Copper is plated from a 0.5 mol/L solution through 30 µm of unstirred liquid, as fast as the ions can arrive. Diffusion brings them in, and so does the electric field in the liquid. What fraction of the deposit is owed to the field, averaged over the layer? The steady-transport model used here, in which every ion carries two charges, lets us find out from two heights in panel (b).

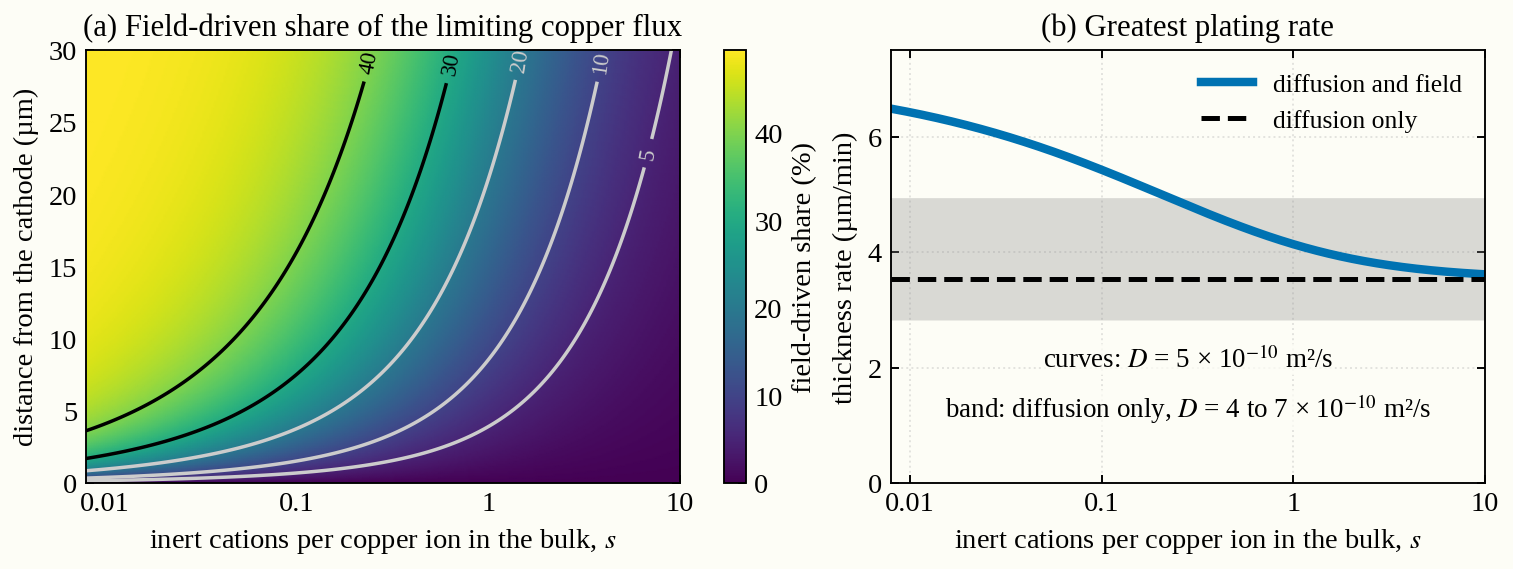

At the limiting rate the copper concentration rises from zero at the cathode to its bulk value. Its average slope is therefore fixed, however the profile bends, and so is the average diffusive flux: it is the dashed line. The gap up to the blue curve is the field's part, so

$$\text{average field share} = 1-\frac{v_\text{dashed}}{v_\text{blue}}.$$

**At $s=0.1$** (one inert cation per ten copper ions), I read 5.4 and 3.5 µm/min, each to about ±0.1:

$$1-\frac{3.5}{5.4}\approx 0.35\pm0.03.$$

Panel (a) offers a check. Go up the vertical line at $s=0.1$: the local share starts from zero at the cathode and passes both black contours, so an average between their labels is reasonable.

**At $s=1$**, the blue curve is at about 4.1, and the share drops to $0.15\pm0.05$.

**At $s=10$**, the gap is no larger than the reading error, so panel (a) serves better. The right-hand edge stays below the 5% contour at every depth, and the average must too.

So the field carries about a third of the copper at $s=0.1$ and almost none at $s=10$. Whether it matters for a prediction depends on how well the diffusion coefficient $D$ is known. The grey band shows that uncertainty for diffusion alone. Follow the blue curve leftwards to where it leaves the band: with less inert salt than that, neglecting the field costs more than the doubt about $D$. Ions with other charges, as in a sulfuric acid bath, would shift this boundary.